## Appendix: Chiral discrimination between two two-level molecules

**Model.** Molecule B lies at $r\mathbf n$ from molecule A, with $|\mathbf n|=1$, in vacuum at zero temperature. Each has states $|0\rangle,|1\rangle$, a gap $E$, and electric and magnetic point dipoles (SI units)

$$\boldsymbol\mu=\mathbf d\,\sigma_x,\qquad \mathbf m=\mathbf b\,\sigma_y,$$

with real $\mathbf d,\mathbf b$ and $\langle1|\sigma_y|0\rangle=i$. The rotatory strength is $\mathcal R=\mathrm{Im}(\boldsymbol\mu_{01}\cdot\mathbf m_{10})=\mathbf d\cdot\mathbf b$. Inversion produces the enantiomer: it reverses the polar vector $\mathbf d$, preserves the axial vector $\mathbf b$, and so reverses $\mathcal R$.

**Near zone.** For $z=Er/\hbar c\ll1$, take the coupling as instantaneous. With $T=1-3\mathbf{nn}$,

$$V=J\sigma_x^A\sigma_x^B+K\sigma_y^A\sigma_y^B,\qquad J=\frac{\mathbf d_A\cdot T\mathbf d_B}{4\pi\varepsilon_0r^3},\qquad K=\frac{\mathbf b_A\cdot T\mathbf b_B}{4\pi\varepsilon_0c^2r^3}.$$

The four-state Hamiltonian splits into two blocks. The states $|01\rangle,|10\rangle$ give the levels $E\pm(J+K)$. The states $|00\rangle,|11\rangle$, at energies $0$ and $2E$, are coupled by $J+i^2K=J-K$. For $|J|,|K|\ll E$ the ground-state energy is therefore

$$E-\sqrt{E^2+(J-K)^2}=-\frac{J^2+K^2}{2E}+\frac{JK}{E}+\dots$$

Inverting either molecule reverses $J$, and with it the interference term $JK/E$.

Average the two orientations uniformly and independently. Since $\langle d_ib_k\rangle=\mathcal R\,\delta_{ik}/3$ and $\mathrm{tr}\,T^2=6$,

$$U_0=\frac{\langle JK\rangle}{E}=\frac{\mathcal R_A\mathcal R_B}{24\pi^2\varepsilon_0^2c^2r^6E}.\tag{1}$$

Like enantiomers thus attract less strongly than opposite ones.

**General statement.** For many-level molecules with nondegenerate ground states and real wave functions, second-order perturbation theory gives $-\sum_{pq}(J_{pq}-K_{pq})^2/(E_p+E_q)$, where $E_p$ and $E_q$ are excitation energies of A and B. The same average turns its cross term into

$$U_{\rm near}=\frac{1}{12\pi^2\varepsilon_0^2c^2r^6}\sum_{pq}\frac{\mathcal R_p^A\mathcal R_q^B}{E_p+E_q}.$$

Equation (1) is the single term with $E_p=E_q=E$.

**Retardation.** To first order in each molecule's response, the Casimir–Polder formula reads

$$U_{\rm tot}=-\frac{\hbar}{2\pi}\int_0^\infty d\xi\;\mathrm{Tr}\,[\chi_A\,G(-\mathbf n)\,\chi_B\,G(\mathbf n)].$$

Here $\chi$ maps the fields $(\boldsymbol{\mathcal E},c\boldsymbol{\mathcal B})$ to the dipoles $(\boldsymbol\mu,\mathbf m/c)$ at frequency $i\xi$. Kubo's formula, $\chi_{XY}=X_{01}Y_{10}/(E-i\hbar\xi)+Y_{01}X_{10}/(E+i\hbar\xi)$, gives its averaged electric–magnetic part as $\eta\kappa/c$, with

$$\eta=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad \kappa=\frac{2\mathcal R\,\hbar\xi}{3(E^2+\hbar^2\xi^2)}.$$

The matrix $G$ gives the retarded fields of these dipoles. With $x=\xi r/c$,

$$G(\mathbf n)=-\frac{e^{-x}(S+\eta C)}{4\pi\varepsilon_0r^3},\qquad S=(1+x)T+x^2(1-\mathbf{nn}),\qquad C\mathbf v=x(1+x)\,\mathbf n\times\mathbf v.$$

Now $\eta^2=-1$, $C$ is odd in $\mathbf n$, and $\mathrm{tr}(S^2+C^2)=2(3+6x+4x^2)$. With $y=\hbar\xi/E$, the part of $U_{\rm tot}$ proportional to $\mathcal R_A\mathcal R_B$ becomes

$$U=U_0f(z),\qquad f(z)=\frac{4}{3\pi}\int_0^\infty\frac{y^2e^{-2zy}\,(3+6zy+4z^2y^2)}{(1+y^2)^2}\,dy.$$

Because $f(0)=1$, this recovers Eq. (1); because $f>0$, the sign is the same at every distance. For $z\gg1$ the exponential confines $y$ to order $1/z$, so $f\to8/\pi z^3$ and

$$U\to\frac{\hbar^3c\,\mathcal R_A\mathcal R_B}{3\pi^3\varepsilon_0^2E^4r^9}.$$

**Numbers.** Consider a model chiral ketone with one $n\to\pi^*$ transition. Its assumed parameters are a wavelength of 300 nm, $d=0.1$ D, $b=1\,\mu_B$, and an angle of 60° between $\mathbf d$ and $\mathbf b$. Then $E$ = 4.13 eV and $\mathcal R$ = 0.0500 D $\mu_B$.

For $r\ge$ 1 nm, both $|J|/E$ and $|K|/E$ are at most 3.0 × 10⁻⁶, so the expansion applies. The ratio of $|U_0|$ to the electric attraction $\langle J^2\rangle/2E$ is $2(\mathcal R/cd^2)^2$ = 0.00430. For like enantiomers the model gives:

| $r$ (nm) | $z$ | $U/h$ (Hz) | $f(z)$ | $8/\pi z^3$ |
|---|---|---|---|---|
| 1 | 0.0209 | 3.15 | 0.9653 | 2.77 × 10⁵ |
| 10 | 0.209 | 2.34 × 10⁻⁶ | 0.716 | 277 |
| 100 | 2.09 | 2.97 × 10⁻¹³ | 0.0908 | 0.277 |
| 1000 | 20.9 | 8.82 × 10⁻²² | 2.70 × 10⁻⁴ | 2.77 × 10⁻⁴ |

The first row lies 3.5% below the $r^{-6}$ law of Eq. (1), and the last 2.6% below the $r^{-9}$ law. Replacing either molecule by its enantiomer reverses each tabulated energy, so like and unlike pairs differ by $2U$.

At what separation does the $r^{-6}$ law give way to the $r^{-9}$ law? The plot shows $f=U/U_0$ against $r$ for the model ketone, with $E$ = 4.13 eV, together with the limits $1$ and $8/\pi z^3$, which meet at $z$ = 1.37, or $r$ = 65 nm. The full result stays below both limits and bends gradually from one to the other, so neither law is accurate near this separation.

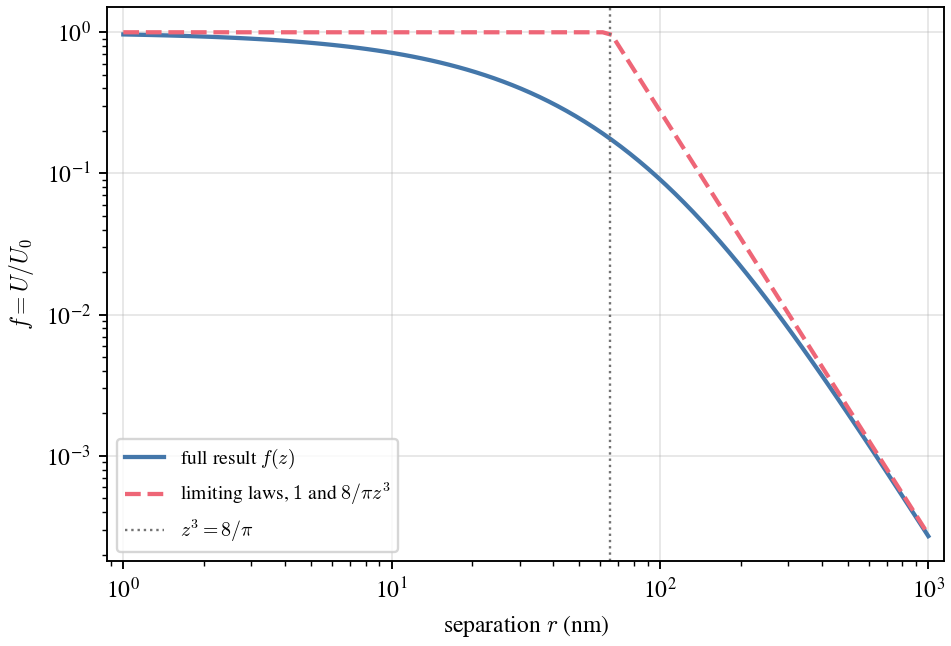

